## Setting and conventions

Let $G$ be a finite group and $N$ a normal subgroup. All representations are finite-dimensional and complex. The double group of a finite point group has twice as many elements as the point group, so it is finite and is included.

Let $\gamma$ be an irrep of $N$. For $g\in G$ its **conjugate** is

$$
{}^{g}\gamma(n)=\gamma(g^{-1}ng),\qquad n\in N .
$$

Normality puts $g^{-1}ng$ in $N$, so this is a representation of $N$. It uses the same set of matrices as $\gamma$, and is therefore irreducible with the same dimension. Moreover

$$
{}^{g}({}^{h}\gamma)(n)={}^{h}\gamma(g^{-1}ng)=\gamma(h^{-1}g^{-1}ngh)={}^{gh}\gamma(n),
$$

so $G$ acts on the equivalence classes of irreps of $N$. The stabiliser of the class of $\gamma$ is the **inertia group**

$$
T_\gamma=\{g\in G:\ {}^{g}\gamma\cong\gamma\}.
$$

It contains $N$, because for $m\in N$ we have ${}^{m}\gamma(n)=\gamma(m)^{-1}\gamma(n)\gamma(m)$, which is equivalent to $\gamma(n)$.

An irrep of $T_\gamma$ or of $G$ is said to *lie over* $\gamma$ if its restriction to $N$ contains $\gamma$.

**Theorem (Clifford).** Let $\Gamma$ be an irrep of $G$ lying over $\gamma$, and let $t=[G:T_\gamma]$. Let $g_1,\dots,g_t$ represent the cosets $g_iT_\gamma$. Then there is a positive integer $e$ such that

$$
\Gamma|_N\cong e\bigoplus_{i=1}^{t}{}^{g_i}\gamma,\qquad
\dim\Gamma=e\,t\,\dim\gamma,\qquad e^2\le[T_\gamma:N].
$$

Among the irreps of $T_\gamma$ lying over $\gamma$, there is one and only one, $\theta$, from which $\Gamma$ is induced. It satisfies $\theta|_N\cong e\gamma$.

## Derivation

### Step 1: the constituents form one orbit

Let $\Gamma$ act on $V$ by operators $D(g)$, and let $W\subset V$ be an $N$-invariant subspace carrying $\gamma$. For $w\in W$,

$$
D(n)D(g)w=D(g)\,D(g^{-1}ng)\,w .
$$

The right-hand side lies in $D(g)W$. Hence $D(g)W$ is $N$-invariant and carries ${}^{g}\gamma$.

The sum $\sum_{g}D(g)W$ is nonzero and $G$-invariant, so irreducibility of $\Gamma$ makes it equal to $V$. Now add the subspaces $D(g)W$ one at a time. Each is irreducible under $N$, so it either lies in the sum already formed or meets it in zero. Keeping those of the second kind writes $V$ as a direct sum of subspaces carrying conjugates of $\gamma$. Thus every constituent of $\Gamma|_N$ is a conjugate of $\gamma$. Conversely, every conjugate ${}^{g}\gamma$ occurs, on $D(g)W$.

### Step 2: equal multiplicities

For each class $\sigma$ in the orbit, let $V_\sigma$ be the sum of all $N$-invariant subspaces of $V$ that carry $\sigma$. Complete reducibility gives

$$
V=\bigoplus_{\sigma}V_\sigma .
$$

By Step 1, $D(g)$ maps a subspace of type $\sigma$ to one of type ${}^{g}\sigma$, and $D(g^{-1})$ maps it back. Therefore

$$
D(g)V_\sigma=V_{{}^{g}\sigma}.
$$

All $V_\sigma$ then have the same dimension. All $\sigma$ in the orbit also have the same dimension, so the multiplicity $e=\dim V_\sigma/\dim\sigma$ is common to them. The orbit–stabiliser theorem gives $[G:T_\gamma]=t$ classes in the orbit. This proves the decomposition of $\Gamma|_N$, and counting dimensions gives $\dim\Gamma=e\,t\,\dim\gamma$.

Character orthogonality on $N$ turns the decomposition into a test:

$$
\frac1{|N|}\sum_{n\in N}|\chi_\Gamma(n)|^2=e^2t .
$$

### Step 3: an irrep of the inertia group

Put $U=V_\gamma$. From $D(g)V_\gamma=V_{{}^{g}\gamma}$, the elements that map $U$ to itself are those of $T_\gamma$. Hence $U$ carries a representation $\theta$ of $T_\gamma$, with $\theta|_N\cong e\gamma$.

To see that $\theta$ is irreducible, suppose that $U'\subset U$ is a nonzero proper $T_\gamma$-invariant subspace. Form

$$
V'=\bigoplus_{i=1}^{t}D(g_i)U' .
$$

The sum is direct because its terms lie in different $V_\sigma$. For any $g\in G$ write $gg_i=g_jh$ with $h\in T_\gamma$. Then

$$
D(g)D(g_i)U'=D(g_j)D(h)U'=D(g_j)U',
$$

so $V'$ is $G$-invariant. Its dimension $t\dim U'$ is positive and smaller than $t\dim U=\dim V$, which contradicts the irreducibility of $\Gamma$.

### Step 4: induction and uniqueness

The decomposition of Step 2 now reads

$$
V=\bigoplus_{i=1}^{t}D(g_i)U .
$$

A representation of $G$ whose space is the direct sum of the translates of a $T_\gamma$-invariant subspace $U$, one for each coset, is the representation induced from $U$. Thus $\Gamma\cong\operatorname{Ind}_{T_\gamma}^{G}\theta$, with character

$$
\chi_\Gamma(g)=\sum_{i:\ g_i^{-1}gg_i\in T_\gamma}\chi_\theta(g_i^{-1}gg_i).
$$

For uniqueness, let $\theta'$ be an irrep of $T_\gamma$ that lies over $\gamma$ and also induces $\Gamma$. Then $V$ contains a $T_\gamma$-invariant subspace $U'$ that carries $\theta'$ and has dimension $\dim V/t=\dim U$. Apply Step 1 to the group $T_\gamma$ with normal subgroup $N$: every constituent of $\theta'|_N$ is conjugate to $\gamma$ under $T_\gamma$, hence equivalent to $\gamma$. So $U'\subset V_\gamma=U$. The dimensions agree, which gives $U'=U$ and $\theta'\cong\theta$.

### Step 5: the bound on $e$

Let $\theta_1,\theta_2,\dots$ be the inequivalent irreps of $T_\gamma$ lying over $\gamma$. The argument of Step 4 gives $\theta_k|_N\cong e_k\gamma$. By Frobenius reciprocity, $\theta_k$ occurs in $\operatorname{Ind}_N^{T_\gamma}\gamma$ with multiplicity $e_k$, and irreps not lying over $\gamma$ do not occur. Comparing dimensions,

$$
[T_\gamma:N]\dim\gamma=\sum_k e_k\,(e_k\dim\gamma)
\quad\Longrightarrow\quad
\sum_k e_k^2=[T_\gamma:N].
$$

Since $\theta$ is one of the $\theta_k$, its multiplicity obeys $e^2\le[T_\gamma:N]$. This completes the proof. $\square$

## Subgroups of index two

Let $[G:N]=2$. Because $N\subseteq T_\gamma\subseteq G$, there are two cases.

- If $T_\gamma=G$, then $t=1$ and $e^2\le2$, so $e=1$. The restriction $\Gamma|_N$ is irreducible. The sum rule $\sum_ke_k^2=2$ shows that exactly two irreps of $G$ lie over $\gamma$.
- If $T_\gamma=N$, then $t=2$ and $e^2\le1$, so $e=1$. The restriction is a sum of two inequivalent conjugate irreps.

Characters distinguish the cases. Orthogonality on $G$ gives $\sum_{g\in G}|\chi_\Gamma(g)|^2=2|N|$, while the sum over $N$ is $t|N|$. Hence

$$
\sum_{g\notin N}|\chi_\Gamma(g)|^2=(2-t)|N| ,
$$

and $\Gamma$ splits on $N$ if and only if its character vanishes everywhere outside $N$.

## From $O_h$ to $T_h$

Represent $O_h$ by the signed permutations of the Cartesian axes. Mapping each element to the parity of its permutation is a homomorphism onto $\{1,-1\}$. Its kernel consists of the signed cyclic permutations and is $T_h$. So $T_h$ is normal in $O_h$ with index two. The rotations of $O_h$ outside $T_h$ are the six $C_4$ and the six $C_2'$ about face diagonals.

Let $C$ be the rotation that takes the $x$ axis to $y$, $y$ to $z$ and $z$ to $x$, and let $\omega=e^{2\pi i/3}$. Label by ${}^1E_g$ and ${}^2E_g$ the one-dimensional irreps of $T_h$ in which $C$ is represented by $\omega$ and $\omega^*$, and in which sign changes of the axes are represented by 1. The index-two test gives the following table.

| $O_h$ | $E$ | $8C_3$ | $3C_2$ | $6C_4$ | $6C_2'$ | restriction to $T_h$ | $t$ | inertia group |
|---|---|---|---|---|---|---|---|---|
| $A_{1g}$ | 1 | 1 | 1 | 1 | 1 | $A_g$ | 1 | $O_h$ |
| $A_{2g}$ | 1 | 1 | 1 | −1 | −1 | $A_g$ | 1 | $O_h$ |
| $E_g$ | 2 | −1 | 2 | 0 | 0 | ${}^1E_g\oplus{}^2E_g$ | 2 | $T_h$ |
| $T_{1g}$ | 3 | 0 | −1 | 1 | −1 | $T_g$ | 1 | $O_h$ |
| $T_{2g}$ | 3 | 0 | −1 | −1 | 1 | $T_g$ | 1 | $O_h$ |

Inversion lies in $T_h$ and commutes with every element, so the ungerade irreps follow the same pattern with $g$ replaced by $u$.

The same test applies to the double groups. The four-dimensional representation $\Gamma_8$ with $j=3/2$ has the rotation character

$$
\chi_{3/2}(\vartheta)=\frac{\sin 2\vartheta}{\sin(\vartheta/2)} ,
$$

with the limits $\pm4$ at $\vartheta=0$ and $2\pi$. In the double group of the rotations $O$, which has $2\cdot24$ elements, these two elements contribute $2\cdot4^2$ to the sum of $|\chi|^2$. The sixteen elements of threefold type contribute 1 each, and all others contribute 0. The sum equals the group order, so $\Gamma_8$ is irreducible. Its character vanishes at $\vartheta=\pi/2$ and $\vartheta=\pi$, hence on every element outside the double group of $T_h$; a factor of inversion or of a $2\pi$ rotation changes at most its sign. So $\Gamma_8$ splits into two inequivalent, conjugate two-dimensional irreps.

A multiplicity $e>1$ appears on the smaller normal subgroup $D_{2h}$ of pure sign changes. There $E_g$ has character 2 on every element, so $E_g|_{D_{2h}}=2A_g$. This gives $e=2$, $t=1$ and $e^2=4\le[O_h:D_{2h}]=6$. The irreps $A_{1g}$, $A_{2g}$ and $E_g$ lie over $A_g$ and exhaust the sum rule: $1^2+1^2+2^2=6$.

## Numerical illustration: a $d$ level among tilted octahedra

**Site symmetry.** Consider eight corner-sharing octahedra centred at $(\pm a,\pm a,\pm a)$ around a site at the origin. Rotate the octahedron at $(a,a,a)$ about $[111]$ by a small angle $\varphi$. Its corner at $(0,a,a)$ has position $(-a,0,0)$ relative to the centre, and to first order it moves by

$$
\frac{\varphi}{\sqrt3}(1,1,1)\times(-a,0,0)=(0,-\delta,\delta),\qquad \delta=\frac{\varphi a}{\sqrt3}.
$$

Tilt the other octahedra as mirror images in the coordinate planes. The twelve corners nearest the origin are then $(0,\pm(a-\delta),\pm(a+\delta))$ and their cyclic permutations. Signed cyclic permutations preserve this set. Odd permutations exchange $a-\delta$ and $a+\delta$ and do not preserve it when $\delta\ne0$. The subgroup of $O_h$ that preserves the shell of corners is $T_h$.

**Model.** Place a spinless $d$ shell at the origin, with the real normalised orbitals $|yz\rangle,|xz\rangle,|xy\rangle$ spanning $T_{2g}$ and

$$
u\propto\tfrac12(2z^2-x^2-y^2),\qquad v\propto\tfrac{\sqrt3}{2}(x^2-y^2)
$$

spanning $E_g$, where both carry the same normalisation factor. With $\mathbf L=-i\,\mathbf r\times\nabla$, take

$$
H=\Delta P_E+\kappa O,\qquad
O=\frac16\sum_{\text{orderings}}L_xL_yL_z ,
$$

where $P_E$ projects onto $E_g$ and the sum runs over the six orderings of the three factors. The model uses an assumed cubic splitting $\Delta=$ 120 meV and an assumed octupolar coupling $\kappa=$ 2 meV.

$\mathbf L$ is an axial vector. A twofold rotation about a coordinate axis reverses two of its components, inversion reverses none, and $C$ permutes them cyclically. So $O$ is invariant under $T_h$. The fourfold rotation $s$ about $z$ sends $L_x\to L_y$, $L_y\to-L_x$ and $L_z\to L_z$, which gives $D(s)OD(s)^{-1}=-O$.

**The $T_{2g}$ level.** Its restriction $T_g$ is irreducible and differs from both constituents of $E_g$. By Schur's lemma $O$ acts on it as a number $\lambda$ and does not couple it to $E_g$. Since $s$ maps the $T_{2g}$ space to itself and reverses $O$, $\lambda=-\lambda=0$.

**The $E_g$ level.** The actions needed are

$$
\begin{aligned}
&L_xu=-i\sqrt3\,|yz\rangle, & &L_yu=i\sqrt3\,|xz\rangle, & &L_zu=0,\\
&L_xv=-i|yz\rangle, & &L_yv=-i|xz\rangle, & &L_zv=2i|xy\rangle,\\
&L_x|xy\rangle=i|xz\rangle, & &L_y|xy\rangle=-i|yz\rangle, & &\\
&L_z|xz\rangle=i|yz\rangle, & &L_z|yz\rangle=-i|xz\rangle. & &
\end{aligned}
$$

They give

$$
\begin{aligned}
\langle u|L_xL_yL_z|v\rangle&=\langle u|L_yL_xL_z|v\rangle=2i\sqrt3,\\
\langle u|L_xL_zL_y|v\rangle&=\langle u|L_yL_zL_x|v\rangle=i\sqrt3 .
\end{aligned}
$$

The two orderings that begin with $L_z$ vanish because $L_zu=0$. Therefore $\langle u|O|v\rangle=6i\sqrt3/6=i\sqrt3$. In the real basis $\mathbf L$ has imaginary matrices, so the Hermitian operator $O$ is imaginary and antisymmetric, and its diagonal elements vanish. The eigenvectors are

$$
\phi_\pm=\frac{u\mp iv}{\sqrt2},\qquad O\phi_\pm=\pm\sqrt3\,\phi_\pm .
$$

With $(D(C)f)(x,y,z)=f(y,z,x)$ one finds

$$
D(C)u=-\tfrac12u+\tfrac{\sqrt3}{2}v,\qquad
D(C)v=-\tfrac{\sqrt3}{2}u-\tfrac12v ,
$$

and hence $D(C)\phi_+=\omega\phi_+$ and $D(C)\phi_-=\omega^*\phi_-$. The two states carry ${}^1E_g$ and ${}^2E_g$. The rotation $s$ leaves $u$ fixed and reverses $v$, so it exchanges $\phi_+$ and $\phi_-$: their irreps are the two members of the Clifford orbit.

| irrep of $T_h$ | degeneracy | energy | value (meV) |
|---|---|---|---|
| $T_g$ | 3 | $0$ | 0 |
| ${}^2E_g$ | 1 | $\Delta-\sqrt3\,\kappa$ | 116.54 |
| ${}^1E_g$ | 1 | $\Delta+\sqrt3\,\kappa$ | 123.46 |

In this model the conjugate pair is split by $2\sqrt3\,\kappa=$ 6.93 meV, symmetrically about $\Delta$, while the threefold level stays whole. For $\kappa=0$ the Hamiltonian is real in the orbital basis. Complex conjugation then commutes with $H$ and exchanges $\phi_+$ and $\phi_-$, so their energies coincide although they belong to different irreps of $T_h$.

$\kappa$ is varied through zero in the figure, which shows the three energies of the table at fixed $\Delta=$ 120 meV. The two conjugate levels cross at $\kappa=0$ and exchange their order when $\kappa$ changes sign, while the $T_g$ level stays at zero.

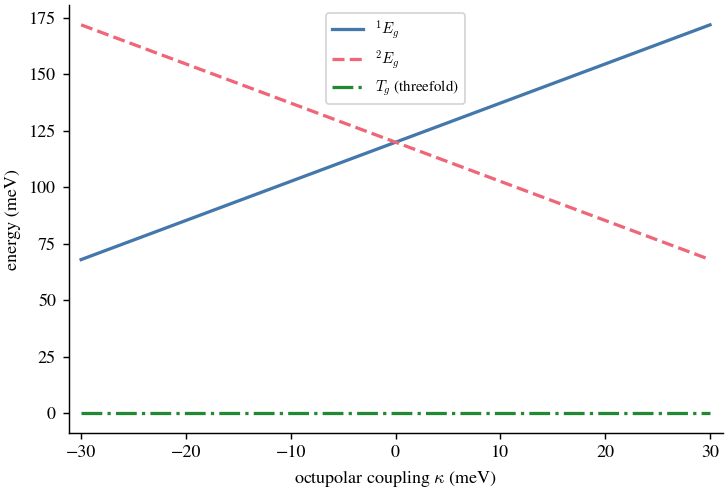

